# Pyrogenic steam composition from the hydrogen-oxygen flow ratio

I want the partial pressures in the gas that leaves a hydrogen torch and enters the tube for a field oxidation. The torch is fed with hydrogen and oxygen, without diluent, at molar flows $F_{\mathrm{H_2}}$ and $F_{\mathrm{O_2}}$. I define

$$r=\frac{F_{\mathrm{H_2}}}{F_{\mathrm{O_2}}},\qquad 0<r\le 2 .$$

The total pressure is $P$, and all water stays in the vapour. For complete combustion the claim is

$$p_{\mathrm{H_2O}}=\frac{2r}{2+r}\,P,\qquad p_{\mathrm{O_2}}=\frac{2-r}{2+r}\,P .$$

My operating point is $r=$ 1.8 at $P=$ 1 atm. I treat the gases as ideal, so a partial pressure is a mole fraction times $P$. If the flow controllers report standard volumes, with the same reference temperature and pressure for both gases, the ratio of their readings is also $r$.

## Route A: follow the flows through the flame

I write the reaction for one mole of hydrogen:

$$\mathrm{H_2}+\tfrac12\,\mathrm{O_2}\rightarrow\mathrm{H_2O}.$$

Let $\dot\xi$ be the molar rate at which water forms. In steady state, the flows leaving the torch are

$$F'_{\mathrm{H_2}}=rF_{\mathrm{O_2}}-\dot\xi,\qquad
F'_{\mathrm{O_2}}=F_{\mathrm{O_2}}-\tfrac12\dot\xi,\qquad
F'_{\mathrm{H_2O}}=\dot\xi .$$

Complete combustion with $r\le2$ means that no hydrogen leaves. The first flow is then zero, so $\dot\xi=rF_{\mathrm{O_2}}$. Substitution gives

$$F'_{\mathrm{H_2O}}=rF_{\mathrm{O_2}},\qquad
F'_{\mathrm{O_2}}=\left(1-\frac r2\right)F_{\mathrm{O_2}} .$$

The oxygen flow cannot be negative, which is where the condition $r\le2$ enters. I add the two outlet flows:

$$F'_{\mathrm{tot}}=\left(1+\frac r2\right)F_{\mathrm{O_2}} .$$

The inlet total was $(1+r)F_{\mathrm{O_2}}$. The reaction has therefore removed $r/2$ moles of gas per mole of oxygen fed, and the mole fractions must be formed with the outlet total:

$$\frac{p_{\mathrm{H_2O}}}{P}=\frac{r}{1+r/2}=\frac{2r}{2+r},\qquad
\frac{p_{\mathrm{O_2}}}{P}=\frac{1-r/2}{1+r/2}=\frac{2-r}{2+r}.$$

The numerators add up to $2+r$, so the two pressures add up to $P$.

Forming the mole fractions with the outlet total gives the two partial pressures, plotted here against $r$ at $P=$ 1 atm. The steam pressure rises and the residual oxygen pressure falls over the whole range, until no oxygen is left at $r=2$. The vertical line marks my operating point, $r=$ 1.8, where the gas is mostly steam.

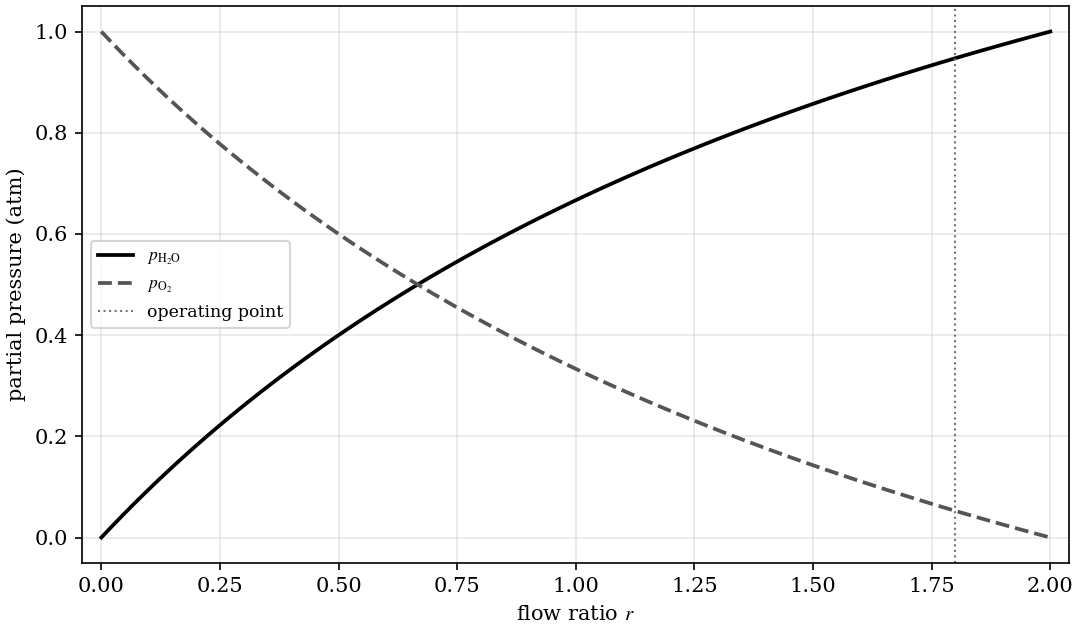

For my operating point, per mole of oxygen fed:

| Species | Moles in | Moles out | Partial pressure out (atm) |
|---|---|---|---|
| H₂ | 1.8 | 0 | 0 |
| O₂ | 1 | 0.100 | 0.0526 |
| H₂O | 0 | 1.80 | 0.947 |
| Total | 2.80 | 1.90 | 1 |

I also want to know how an error in the flow ratio enters. Differentiation at fixed $P$ gives

$$\frac{dp_{\mathrm{H_2O}}}{dr}=\frac{4P}{(2+r)^2}=-\frac{dp_{\mathrm{O_2}}}{dr}.$$

The absolute changes are equal and opposite. The relative changes, for $r<2$, are

$$\frac{d\ln p_{\mathrm{H_2O}}}{d\ln r}=\frac{2}{2+r},\qquad
\frac{d\ln p_{\mathrm{O_2}}}{d\ln r}=-\frac{4r}{4-r^2}.$$

At my operating point these are 0.526 and −9.47. To first order, a small fractional error in $r$ is thus reduced in the steam pressure and magnified in the residual oxygen pressure.

## Route B: let equilibrium decide the composition

Here I don't impose complete combustion, and I don't follow a reaction rate. I take the product gas as it is, with three species at chemical equilibrium, and ask what happens when equilibrium strongly favours water. Let $x$, $w$ and $y$ be the mole fractions of H₂, H₂O and O₂. They satisfy three conditions.

**Normalization.** No other species is present:

$$x+w+y=1 .$$

**Element ratio.** The feed carries $2F_{\mathrm{H_2}}$ hydrogen atoms for every $2F_{\mathrm{O_2}}$ oxygen atoms, a ratio of $r$. The product gas keeps this ratio:

$$\frac{2x+2w}{w+2y}=r .$$

**Mass action.** With standard pressure $P^\circ$ and the dimensionless equilibrium constant $K$ of the reaction written for one mole of water,

$$K=\frac{p_{\mathrm{H_2O}}/P^\circ}{(p_{\mathrm{H_2}}/P^\circ)\,(p_{\mathrm{O_2}}/P^\circ)^{1/2}}
\quad\Rightarrow\quad
w=\kappa\,x\sqrt y,\qquad \kappa=K\sqrt{P/P^\circ}.$$

The first two conditions are linear. I insert $y=1-x-w$ into the element ratio:

$$2x+2w=r(2-2x-w).$$

Collecting $w$, and then returning to $y=1-x-w$, I get

$$w=\frac{2r-2(1+r)x}{2+r},\qquad y=\frac{2-r+rx}{2+r}.$$

The whole composition now depends on the residual hydrogen fraction $x$. Mass action fixes it:

$$2r-2(1+r)x=\kappa x\sqrt{(2+r)(2-r+rx)} .\qquad (1)$$

A non-negative $w$ requires $0\le x\le r/(1+r)$. On this interval the left side of (1) falls strictly from $2r$ to zero, while the right side rises strictly from zero to a positive value. There is exactly one solution, and it has $x>0$.

Next I bound that solution. Since $x>0$, the left side of (1) is less than $2r$.

- For $r<2$, the right side exceeds $\kappa x\sqrt{(2+r)(2-r)}$. Hence
$$0<x<\frac{2r}{\kappa\sqrt{4-r^2}} .\qquad (2)$$
- For $r=2$, the right side is $\kappa x\sqrt{8x}$, and the left side is less than 4. Hence
$$0<x<\left(\frac{2}{\kappa^2}\right)^{1/3}.\qquad (3)$$

Both bounds vanish as $\kappa\to\infty$, so $x\to0$ for every $r$ in the range $0<r\le2$. The linear expressions for $w$ and $y$ then give

$$w\to\frac{2r}{2+r},\qquad y\to\frac{2-r}{2+r}.$$

Multiplication by $P$ reproduces the result of Route A. Complete combustion has appeared as a limit instead of being put in by hand.

To check the limit numerically, I solve (1) for a model gas with an assumed $\kappa=$ 10⁶. At $r=$ 1.8 the root is $x=$ 4.13 × 10⁻⁶, and the composition is $w=$ 0.94736 and $y=$ 0.052634. The limiting formulas give 0.94737 and 0.052632. At $r=2$ the same model gas has $x=$ 1.26 × 10⁻⁴, which is larger. 

## What each route assumes

Both routes share these premises:

- The gases are ideal, and the feed contains hydrogen and oxygen alone.
- Hydrogen and oxygen atoms are conserved between the inlet and the point where I evaluate the gas. No leak, condensation or uptake by the wafers intervenes.
- The stream is steady and mixed, and its species move together. Flow fractions are then mole fractions, and the element ratio of the feed survives in the product gas.
- The total pressure at the point of evaluation is $P$.

**Route A** further assumes that all hydrogen is converted to water and that the oxygen not used for this leaves as O₂. It needs neither an equilibrium constant nor a temperature. It also needs no statement about how the flame reaches completion.

**Route B** replaces the assumption of completion by chemical equilibrium among H₂, O₂ and H₂O at one temperature, followed by the limit $\kappa\to\infty$ at fixed $r$. Other species, such as OH and atomic hydrogen, are excluded by premise. The temperature enters through $K$, and it drops out of the composition in the limit.

The routes are independent in how they remove hydrogen from the product gas: Route A sets its outlet flow to zero, and Route B proves that its equilibrium fraction tends to zero. Atom conservation is common ground, so their agreement does not test that premise.